**Gaussian gate barrier that is fully transparent at the band edge: which way does T move when I change it, and how far?**

My model is a two-dimensional channel with a gapped Dirac spectrum, at normal incidence:

H = v σx p + Δ σz + U(x), U(x) = U₀ exp(−x²/a²).

The half-gap Δ = 100 meV and the speed v = 10⁶ m/s are assumed. The barrier height is U₀ = 300 meV, and a is the smallest width for which T → 1 as the electron energy E falls to the band edge +Δ. I send in electrons 0.001 meV above that edge. What happens to T if I change one thing at a time?

1. U₀ goes up or down by 0.02 %.
2. a goes up by 0.02 %.
3. Δ goes up by 0.02 %, with (E − Δ)/Δ kept.
4. U₀ is cut to 180 meV. Could a new width restore T → 1?
5. The gate polarity is reversed, so that the barrier becomes a well of the same depth and width.

---

**Answer**

Changes 1 to 3 all lower T, and the height has the strongest effect of the three. Change 4 destroys the resonance for every width. Change 5 destroys it for electrons and hands it to the holes.

**Why the barrier is transparent at all**

Measure energies in Δ and lengths in ℓ = ħv/Δ = 6.58 nm. Put ε = E/Δ, u = U/Δ and ψ = (f, i g). Then Hψ = Eψ reads

f′ = −(ε + 1 − u) g
g′ = (ε − 1 − u) f.

Exchanging f and g while reversing the signs of ε and u leaves this pair unchanged. That is charge conjugation: the barrier at ε = +1 and the well −u at ε = −1 are the same problem.

Outside the barrier the waves are f = exp(±ikx), g = ∓iκ exp(±ikx), with k² = ε² − 1 and κ = k/(ε + 1). Extrapolate the free solution on each side to x = 0, and let the real matrix M take the left-hand pair (f, g) to the right-hand pair. The equations conserve f₁g₂ − g₁f₂ for any two solutions, so det M = 1. Matching an incident and a reflected wave to a transmitted one gives

1/t = ½ [M₁₁ + M₂₂ + i(κM₁₂ − M₂₁/κ)], T = |t|².

A symmetric barrier has M₁₁ = M₂₂, and det M = 1 then turns this into

T = 1 / [1 + ¼ (κM₁₂ + M₂₁/κ)²].

Now let κ → 0. If M₂₁ ≠ 0 at the edge, T ≈ 4κ²/M₂₁² → 0 and the reflection becomes total. If M₂₁ = 0 at the edge, T → 1. The second case means that a solution with constant f on the left also has constant f on the right: a half-bound state.

**Which width does it**

At ε = 1 the equations are f′ = −(2 − u) g and g′ = −u f. Write w = a/ℓ, y = x/w, λ = U₀/Δ, and substitute g = exp(−y²/2) r(y). Eliminating f leaves

−r″ + (y² + 1) r = w² u(u − 2) r, u = λ exp(−y²),

where the primes on r are derivatives in y. A half-bound state is a decaying solution r. For λ = 3 the smallest solution is w = 1.211, so a = 7.97 nm. Its r has no node and is even. Hence g is even, f is odd, and I normalise f to +1 on the far left and −1 on the far right.

**Small changes: the signs by reasoning**

Write the edge equations as f′ = −P g, g′ = −Q f, with P = 2 − u and Q = u. Change them by δP and δQ, and start the altered solution (f̃, g̃) from (1, 0) on the left. Then

(f g̃ − g f̃)′ = δP g g̃ − δQ f f̃.

Integrate to first order and use f = −1 on the right. The new matrix element is

M₂₁ = D = ∫ (δQ f² − δP g²) dx.

For a relative change s the three cases are:

• Height: δQ = s u, δP = −s u, so D = s ∫ u(f² + g²) dx. This is positive for s > 0.

• Width: in the stretched coordinate P and Q both grow by the factor 1 + s, so D = s ∫ [u f² − (2 − u) g²] dx.

• Gap: at the new edge, in the old units, δP = 2s and δQ = 0, so D = −2s ∫ g² dx. This is negative for s > 0.

The sign of the width integral follows from (f g)′ = (u − 2) g² − u f². The product f g vanishes at both ends, so ∫ (u − 2) g² dx = ∫ u f² dx. With

S = 2 ∫ u f² dx and B = 2 ∫ g² dx,

both positive, the responses become

D(width) = sS, D(gap) = −sB, D(height) = s(S + B).

A wider barrier therefore acts like a higher one, and a larger gap acts like a lower one. The height response is the sum of the magnitudes of the other two.

The sign of D also has a meaning of its own. Look for a bound level at ε = 1 − q²/2 with small q > 0, whose tails fall as exp(−q|x|). The tails require g = −(q/2) f on the left and g = +(q/2) f on the right. Starting from (1, −q/2), the barrier delivers (−1, D + q/2) to leading order, so q = −D.

• For D < 0 the barrier binds a level D²Δ/2 below the upper band edge. By conjugation, the well −U binds one D²Δ/2 above −Δ.

• At D = 0 that level of the well touches −Δ. This is the threshold of supercriticality.

• For D > 0 this condition has no solution with q > 0: the level has left the gap, and the well is supercritical.

Your tuned barrier is thus the conjugate of a well exactly at the threshold.

**Small changes: the size**

Let κ → 0 with D/κ fixed. Then κM₁₂ and the energy dependence of M₂₁/κ both vanish in proportion to κ, and

T → 1 / [1 + (D/2κ)²].

Either sign of D lowers T. What counts is D compared with 2κ, so a fixed change hurts more the closer E is to the edge.

D is varied in the figure, which shows T from this limiting formula with Δ fixed at 100 meV, for electrons 0.001 meV, 0.01 meV and 0.1 meV above the edge. Each curve peaks at T = 1 for D = 0 and falls equally on both sides. The peak is narrowest for the energy closest to the edge.

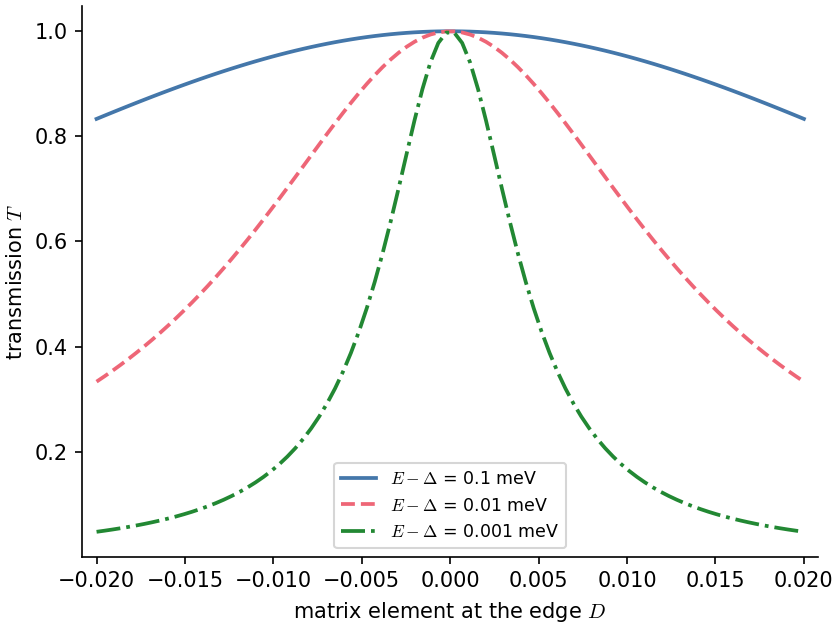

For your barrier S = 16.6 and B = 25.0, hence S + B = 41.6. Your electrons have κ = 0.00224.

To check the limiting formula, I also solved the equations at the actual energy. Let J have rows (0, 1) and (−1, 0), and let the free propagator 𝒫(x) have rows (cos kx, −sin kx/κ) and (κ sin kx, cos kx). Writing ψ for the real pair (f, g), the vector c = 𝒫(−x)ψ obeys

c(x) = c(−∞) + ∫ u 𝒫(−x′) J 𝒫(x′) c(x′) dx′, integrated from −∞ to x,

and M carries c(−∞) to c(+∞). I evaluated the integral by sinc interpolation on points spaced 0.25 a.

No change
T from the limit: 1
T from the integral equation: 0.9986

Height up by 0.02 %
D = 0.00832
T from the limit: 0.224
T from the integral equation: 0.231

Height down by 0.02 %
D = −0.00832
T from the limit: 0.224
T from the integral equation: 0.217

Width up by 0.02 %
D = 0.00332
T from the limit: 0.645
T from the integral equation: 0.668

Gap up by 0.02 %
D = −0.00500
T from the limit: 0.444
T from the integral equation: 0.427

The limit gives the same T for a raised and a lowered barrier. The integral equation keeps the terms that vanish with κ, so its two values need not agree. The lowered barrier also binds a level, at a leading-order depth of 0.0035 meV below the upper band edge.

**Change 4: a barrier of 180 meV**

Reasoning first. Multiply the equation for r by r and integrate over y:

∫ [r′² + (y² + 1) r²] dy = w² ∫ u(u − 2) r² dy.

The left side is positive. If U₀ ≤ 2Δ, then u ≤ 2 everywhere and the right side cannot be positive. No half-bound state exists, whatever the width. A Gaussian barrier must be higher than 2Δ, the full gap, to have this resonance, so retuning a cannot help you here.

Now the size, at the old width. The edge solution gives M₂₁ = −11.7, and 4κ²/M₂₁² predicts T = 1.5 × 10⁻⁷. The integral equation at the actual energy gives T = 1.5 × 10⁻⁷.

**Change 5: reversed polarity**

Conjugation reverses the energy together with the potential. The resonance of the barrier for electrons at +Δ becomes a resonance of the well for holes at −Δ. It says nothing about electrons at +Δ above the well. For them u changes sign in the edge equations, and M₂₁ has to be found afresh.

The result is M₂₁ = 0.0883. This is not zero, so T falls to zero at the edge. At your energy 4κ²/M₂₁² gives T = 0.0026, and the integral equation gives T = 0.0026.

**The rule to take away**

Ask first whether the changed potential still has a half-bound state at the band edge you are using. If it has lost that state by a small amount, calculate D and compare it with 2κ. If M₂₁ at the edge is not small, use T ≈ 4κ²/M₂₁² in the limit κ → 0, close to the band edge.